# Logarithmic channel shortening by trapped electrons in p-channel transistors

Electrons trapped near the drain of a p-channel transistor can invert the surface beneath them, and the inverted strip then acts as an extension of the drain. This guide derives how fast the strip grows and what it does to the off-state leakage. It does so twice: first by asking when each point inverts, then by counting the electrons ahead of a moving edge. At each **Predict** mark, write down your answer before you read on.

## The model and its conventions

Let $x$ be the distance from the original drain edge, measured along the channel towards the source. The channel initially occupies $0\le x\le L_i$. Let $N(x,t)$ be the number of trapped electrons per unit area after a stress time $t$, with $N(x,0)=0$. Stress traps electrons at the rate

$$\frac{\partial N}{\partial t}=F_0\,e^{-x/\ell},$$

where $F_0$ is the trapping rate per unit area at the drain edge and $\ell$ is the injection decay length. Both are constant in time, and no electron escapes.

The trapped electrons sit at the interface between insulator and semiconductor. Let $C$ be the insulator capacitance per unit area, $q>0$ the elementary charge, $V_G$ the gate voltage in the off state and $V_{T0}$ the threshold voltage before stress, both voltages taken relative to the source. A p-channel surface is inverted when the gate voltage lies at or below the local threshold voltage.

> **Predict.** Does trapped negative charge move the threshold of a p-channel transistor up or down?

It moves it up. To keep the semiconductor surface in the same state, the gate must carry an extra charge $+qN$ per unit area that balances the trapped charge $-qN$. This raises the voltage across the insulator by $qN/C$, so

$$V_T(x,t)=V_{T0}+\frac{qN(x,t)}{C}.$$

In the off state the margin $V_m=V_G-V_{T0}$ is positive before stress. The surface inverts where $V_T$ has risen to $V_G$, which means where $N$ has reached the critical density

$$N_c=\frac{C\,V_m}{q}.$$

Write $\Delta L(t)$ for the length of the inverted strip that starts at the drain edge. The strip is taken to be at the drain potential, so the remaining channel length is $L=L_i-\Delta L$. The off-state leakage current is taken to be $I=A\,e^{-L/L_0}$, with $A$ and $L_0$ constant in time. Its value before stress is $I_i=A\,e^{-L_i/L_0}$.

The results to be derived are

$$\Delta L=\ell\ln\frac{F_0t}{N_c},\qquad \frac{I}{I_i}=\left(\frac{F_0t}{N_c}\right)^{\ell/L_0},$$

for times after $t_0=N_c/F_0$ and before the strip reaches the source.

## Route 1: give every point its own clock

### Step 1. Find when one point inverts

Hold $x$ fixed. The trapping rate there is constant, so

$$N(x,t)=F_0\,t\,e^{-x/\ell}.$$

> **Predict.** At what time $\tau(x)$ does this point invert?

Set $N(x,\tau)=N_c$ and solve for the time:

$$\tau(x)=\frac{N_c}{F_0}\,e^{x/\ell}=t_0\,e^{x/\ell}.$$

Moving one decay length into the channel multiplies the waiting time by $e$.

### Step 2. Put the points in order

At time $t$ the inverted points are those with $\tau(x)\le t$.

> **Predict.** Do these points form one strip joined to the drain, or could there be a separate island?

They form one strip. The function $\tau(x)$ increases with $x$, so once a point has inverted, every point between it and the drain has inverted too. The smallest waiting time is $\tau(0)=t_0$. Before $t_0$ no point is inverted, and $\Delta L=0$.

### Step 3. Locate the edge

The edge of the strip is the point that inverts at the present moment, so $\tau(\Delta L)=t$:

$$t_0\,e^{\Delta L/\ell}=t\quad\Longrightarrow\quad \Delta L=\ell\ln\frac{t}{t_0}=\ell\ln\frac{F_0t}{N_c}.$$

The edge reaches the source at

$$t_s=\tau(L_i)=t_0\,e^{L_i/\ell}.$$

The formula for $\Delta L$ therefore applies for $t_0\le t<t_s$.

### Step 4. Carry the length into the leakage

> **Predict.** The length changes as a logarithm of time, and the current is an exponential of the length. What function of time results?

A power law. Divide the current by its initial value, so that $A$ and $L_i$ cancel:

$$\frac{I}{I_i}=e^{\Delta L/L_0}=\exp\!\left(\frac{\ell}{L_0}\ln\frac{t}{t_0}\right)=\left(\frac{t}{t_0}\right)^{\ell/L_0}.$$

The exponent is the ratio of two lengths. The rate $F_0$ and the density $N_c$ set the starting time $t_0$ and leave the exponent unchanged. This completes the first derivation.

## Route 2: count the electrons ahead of a moving edge

This route follows the total number of electrons trapped in the part of the channel that is not yet inverted. The position of the edge comes out of a balance equation.

### Step 1. Count the store ahead of the edge

Let $X(t)$ be the position of the edge, so that $\Delta L=X$. The number of electrons ahead of it, per unit channel width, is

$$M(t)=\int_{X}^{L_i}N\,dx.$$

Every short interval of stress adds electrons in the profile $e^{-x/\ell}$. Their sum has the same profile, and hence $N=-\ell\,\partial N/\partial x$. The integral follows at once:

$$M=\ell\,\bigl[N(X,t)-N(L_i,t)\bigr]=\ell\,\bigl[N_c-N(L_i,t)\bigr].$$

> **Predict.** The stress keeps adding electrons. Does $M$ grow?

It falls. The density at the edge stays at $N_c$, while the density at the source end rises at the rate $F_0e^{-L_i/\ell}$. Therefore

$$\frac{dM}{dt}=-\ell F_0\,e^{-L_i/\ell}.$$

### Step 2. Write the balance

Two processes change $M$. Trapping ahead of the edge supplies electrons at the rate

$$\int_X^{L_i}F_0\,e^{-x/\ell}\,dx=\ell F_0\left(e^{-X/\ell}-e^{-L_i/\ell}\right).$$

The advancing edge removes electrons from the count.

> **Predict.** How many electrons per unit time does the edge take out of the region ahead of it?

In a time $dt$ the edge passes over a length $dX$ where the density is $N_c$. The loss rate is therefore $N_c\,dX/dt$, and the balance reads

$$\frac{dM}{dt}=\ell F_0\left(e^{-X/\ell}-e^{-L_i/\ell}\right)-N_c\frac{dX}{dt}.$$

### Step 3. Obtain an equation for the edge

Insert $dM/dt$ from Step 1. The terms that contain $L_i$ cancel, which leaves

$$\frac{dX}{dt}=\frac{\ell F_0}{N_c}\,e^{-X/\ell}=\frac{\ell}{t_0}\,e^{-X/\ell}.$$

The speed depends on the position of the edge and not on the length of the channel. It falls by a factor $e$ for each decay length covered.

### Step 4. Integrate from the start of inversion

The density is highest at the drain edge, so inversion starts there. That point gains $F_0$ electrons per unit area and time, and it reaches $N_c$ at $t_0=N_c/F_0$. The initial condition is $X(t_0)=0$.

> **Predict.** Separate the variables. Which function of $X$ grows linearly in time?

The function is $e^{X/\ell}$:

$$\int_0^{X}e^{x/\ell}\,\frac{dx}{\ell}=\int_{t_0}^{t}\frac{ds}{t_0}\quad\Longrightarrow\quad e^{X/\ell}-1=\frac{t}{t_0}-1.$$

The two units cancel, and

$$\Delta L=X=\ell\ln\frac{t}{t_0}=\ell\ln\frac{F_0t}{N_c}.$$

### Step 5. Give the leakage its own rate equation

Let $y=I/I_i=e^{X/L_0}$. Differentiate it and use the edge equation of Step 3:

$$\frac{dy}{dt}=\frac{y}{L_0}\frac{dX}{dt}=\frac{\ell}{L_0t_0}\,y\,e^{-X/\ell}.$$

Since $e^{X}=y^{L_0}$ when lengths are expressed in one common unit, $e^{-X/\ell}=y^{-L_0/\ell}$. The position drops out:

$$\frac{dy}{dt}=\frac{\ell}{L_0t_0}\,y^{\,1-L_0/\ell}.$$

> **Predict.** Which power of $y$ has a constant rate of growth?

Multiply both sides by $(L_0/\ell)\,y^{L_0/\ell-1}$:

$$\frac{d}{dt}\,y^{L_0/\ell}=\frac{1}{t_0}.$$

With $y(t_0)=1$ this integrates to $y^{L_0/\ell}=t/t_0$, and so

$$\frac{I}{I_i}=\left(\frac{t}{t_0}\right)^{\ell/L_0}=\left(\frac{F_0t}{N_c}\right)^{\ell/L_0}.$$

This completes the second derivation.

## What each route assumes

**Both routes** rest on these premises:

- The trapping rate has the profile $e^{-x/\ell}$, and its shape does not change as the strip grows.
- The insulator starts without trapped electrons, and none escapes.
- The local density decides inversion, with the same $N_c$ at every point.
- The inverted strip is at the drain potential and has a sharp edge.
- The leakage depends on stress through $L$ alone, as $e^{-L/L_0}$.
- The time lies between $t_0$ and $t_s$.

**Route 1** uses the full history of each point up to its inversion. It needs $\tau(x)$ to increase with $x$, and it needs no derivative of the edge position. Its first three steps carry over to any trapping rate $F(x)$ that is constant in time and decreases with $x$: the waiting time is then $N_c/F(x)$, and its inverse function gives the edge.

**Route 2** uses the present trapping rate and the present edge position. It needs an edge that moves smoothly, and it needs the exponential profile to express $M$ through the densities at its two ends. The constancy of $F_0$ enters when the edge equation is integrated. The equation $dX/dt=(\ell F_0/N_c)e^{-X/\ell}$ itself also holds for a rate $F_0(t)$ that varies in time.

> **Predict.** Suppose trapping slows down at points that have already inverted. Does the edge slow down as well?

It does not, provided that $N$ stays at or above $N_c$ at those points and that trapping ahead of the edge is unchanged. Route 1 uses $N(x,t)$ up to the moment $\tau(x)$. Route 2 counts electrons ahead of the edge. Neither uses the later filling behind it. The product $F_0t$ in the result is then the density that the drain edge would have reached at its initial rate, and the actual density there may be lower.

## A model transistor in numbers

Take a short p-channel logic transistor with an injection decay length of 20 nm. The other parameters are assumed: an initial channel length of 100 nm, a leakage length $L_0$ of 25 nm, an insulator of thickness 2 nm and relative permittivity 4, an off-state margin $V_m$ of 0.3 V, and a trapping rate $F_0$ of 10¹⁰ cm⁻² s⁻¹. The numbers below belong to this model.

With $C=\kappa\varepsilon_0/d$, where $\kappa$ is the relative permittivity and $d$ the thickness of the insulator, the critical density is 3.32 × 10¹² cm⁻². Inversion begins at $t_0=$ 332 s, and the strip would reach the source at $t_s=$ 4.92 × 10⁴ s. The leakage exponent $\ell/L_0$ is 0.800.

> **Predict.** Each row of the table doubles the stress time. How does the strip length change from row to row?

| Stress time (s) | $\Delta L$ (nm) | Remaining $L$ (nm) | $I/I_i$ |
|---|---|---|---|
| 500 | 8.21 | 91.8 | 1.39 |
| 1000 | 22.1 | 77.9 | 2.42 |
| 2000 | 35.9 | 64.1 | 4.21 |
| 4000 | 49.8 | 50.2 | 7.33 |

Each doubling adds the same length, $\ell\ln 2=$ 13.9 nm. It also multiplies the leakage by the same factor, $2^{\ell/L_0}=$ 1.74.

## Two problems with answers

**Problem 1.** Find the time at which the leakage has grown by a factor $g$, and evaluate it for $g=$ 10. What happens to this time if $F_0$ is halved?

*Answer.* Solve $g=(t_g/t_0)^{\ell/L_0}$ for the time:

$$t_g=t_0\,g^{L_0/\ell}.$$

The model transistor reaches this leakage at 5900 s. The strip is then $L_0\ln g=$ 57.6 nm long, which is shorter than the initial channel, so the formula applies. Since $t_0=N_c/F_0$, halving $F_0$ doubles $t_g$.

**Problem 2.** Let the trapping rate at the drain edge fade as $F_0e^{-t/\theta}$, with an assumed fading time $\theta$ of 2000 s. Where does the edge stop?

*Answer.* The edge equation of Route 2 becomes

$$\frac{d}{dt}\,e^{X/\ell}=\frac{F_0}{N_c}\,e^{-t/\theta}.$$

Inversion starts at the time $t_1$ when the drain edge has collected $N_c$ electrons per unit area:

$$F_0\int_0^{t_1}e^{-s/\theta}\,ds=N_c.$$

Such a time exists if $F_0\theta>N_c$. Integration from $X(t_1)=0$ gives

$$e^{X/\ell}=1+\frac{F_0}{N_c}\int_{t_1}^{t}e^{-s/\theta}\,ds=\frac{F_0\theta}{N_c}\left(1-e^{-t/\theta}\right).$$

As $t\to\infty$ the edge approaches

$$X_\infty=\ell\ln\frac{F_0\theta}{N_c},$$

provided that this length is less than $L_i$. For the model transistor both conditions are met, and $X_\infty$ is 35.9 nm. The logarithm now contains the total number of electrons offered per unit area at the drain edge, $F_0\theta$, in place of $F_0t$.

With a constant trapping rate the strip keeps growing as the logarithm of time, whereas with a fading rate it levels off at $X_\infty$. The plot shows both strip lengths against stress time on a logarithmic axis, for $\ell=$ 20 nm, $F_0=$ 10¹⁰ cm⁻² s⁻¹, $N_c=$ 3.32 × 10¹² cm⁻² and, in the fading case, $\theta=$ 2000 s. The two curves start close together and separate clearly once the stress time is comparable with $\theta$.

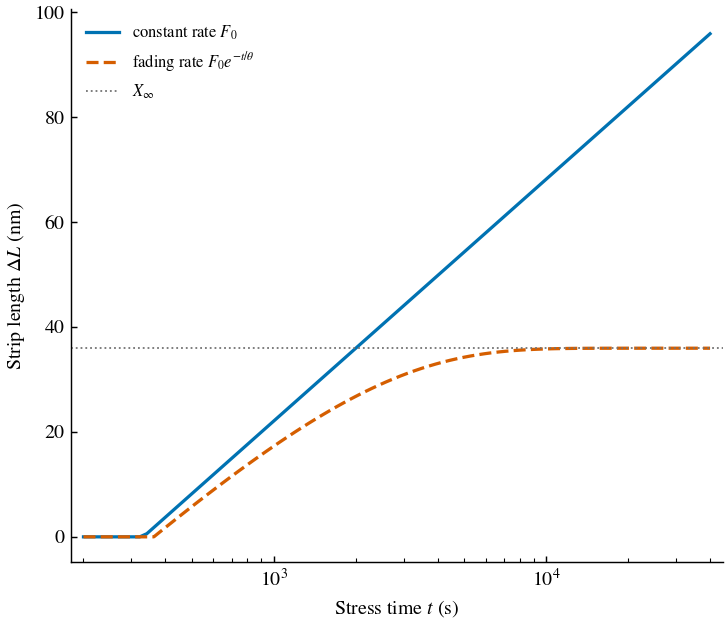

